**Sader–Jarvis force inversion in one and two exponentials: a CO-terminated tip above a Cu adatom on Cu(111)**

**The statement.** A cantilever of stiffness k and free frequency f₀ oscillates with amplitude A, half the peak-to-peak travel. Let Ω = Δf/f₀, let z be the smallest tip–adatom distance in a cycle, and count repulsive forces as positive. Then

F(z) ≈ k ∫_z^∞ { [2 + √A/(4√(π(t−z)))] Ω(t) − A^(3/2) √(2/(t−z)) dΩ/dt } dt.  (1)

Premises: the force is conservative and depends on distance alone (the CO is held rigid), the motion is sinusoidal, Ω is kept to first order, and F is a superposition of decaying exponentials.

**Comment 1: where the shift comes from.** The tip is at z + A(1 + cos θ). Projecting the equation of motion on cos θ gives

(k − mω²)A = (2/π) ∫_0^π F(z + A + A cos θ) cos θ dθ.

Since mω² = k(1 + Ω)², to first order in Ω

Ω(z) = −[1/(πkA)] ∫_0^π F(z + A + A cos θ) cos θ dθ.  (2)

**Comment 2: why exponentials.** Put F = C exp(−λz) into (2) and write x = λA. The exponential keeps its shape and acquires a factor:

Ω(z) = [C/(kA)] T(x) exp(−λz), T(x) = I₁(x) exp(−x),

where I₁ is the modified Bessel function. Inverting (2) therefore means multiplying each exponential component of Ω by kA/T(λA).

**Comment 3: what replaces 1/T.** For small x, T → x/2; for large x, T → 1/√(2πx). The sum

S(x) = 2/x + 1/(4√x) + √(2πx)

has both limits of 1/T. The middle term is outweighed by the first as x → 0 and by the last as x → ∞, so neither limit fixes its coefficient. That coefficient is a choice.

**Comment 4: how S becomes an integral.** Acting on exp(−λt), the integral from z to ∞ gives exp(−λz)/λ. With the weight 1/√(π(t−z)) it gives exp(−λz)/√λ. Applying −d/dt first supplies another factor λ, hence √λ. Multiplying S(λA) by kA and translating its three powers of λ in this way gives the three terms of (1).

**Comment 5: the smallest model, one exponential.** Take an attraction F = −P exp[−(z − z₀)/ℓ], so λ = 1/ℓ. Equation (1) returns

F_rec(z) = R(x) F(z), R(x) = T(x) S(x),  (3)

with x = A/ℓ. The recovered force has the right decay length, and its whole error is the factor R.

The model parameters are all assumed: P = 0.5 eV/nm, ℓ = 0.1 nm, A = 0.05 nm and k = 1800 N/m. They give x = 0.500. At z = z₀:

- relative shift from (2): Ω = −1.39 × 10⁻⁴
- true force: −0.500 eV/nm
- force recovered by (1): −0.479 eV/nm
- ratio: R = 0.9582

The recovered attraction is too weak by 4.2 percent.

**Comment 6: comparison with the general statement.** R → 1 as A → 0 and as A → ∞ at fixed λ, so (1) recovers the exponential in both limits. At small x the leading error is R − 1 ≈ √x/8, because S contains a 1/√x term that the expansion of 1/T in integer powers of x lacks. The error thus vanishes as √A, not as A.

Between the limits, R has a minimum of 0.9541 at x = 0.35. At ten points per decade from x = 0.0001 to x = 100, |R − 1| stays below 5 percent.

**Comment 7: what the bound refers to.** The bound of 5 percent refers to one exponential. If several exponentials have amplitudes of the same sign, F_rec/F is a weighted mean of their R values, and the bound carries over. With mixed signs it need not.

Two exponentials show this. Add to the attraction a repulsion of half the decay length:

F = P { exp[−2(z − z₀)/ℓ] − exp[−(z − z₀)/ℓ] }.

The true force vanishes at z₀. By linearity, (1) returns

F_rec(z₀) = P [R(2x) − R(x)].  (4)

With the same assumed parameters, R(2x) = 0.9890, and the recovered force is 0.0154 eV/nm, a repulsion where there is no force. Its relative error is unbounded as z → z₀, although each exponential is recovered within 5 percent. The absolute error at z₀ is 3.1 percent of P, the size of each of the two cancelling parts.

Equation (4) takes the difference between two values of R, and the plot shows R for one exponential against λA, with the two arguments marked at 0.500 and 1.00 for the assumed A and ℓ. The attraction lies close to the minimum of R, while the repulsion lies further up the rise back towards 1. The two parts are therefore scaled by different factors and no longer cancel at z₀.

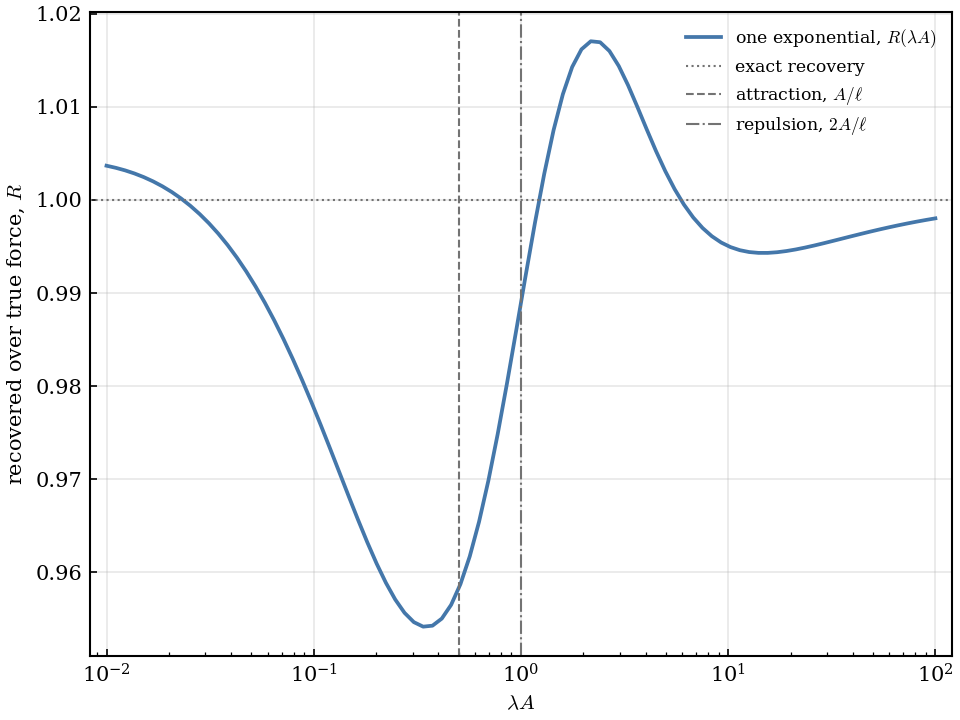

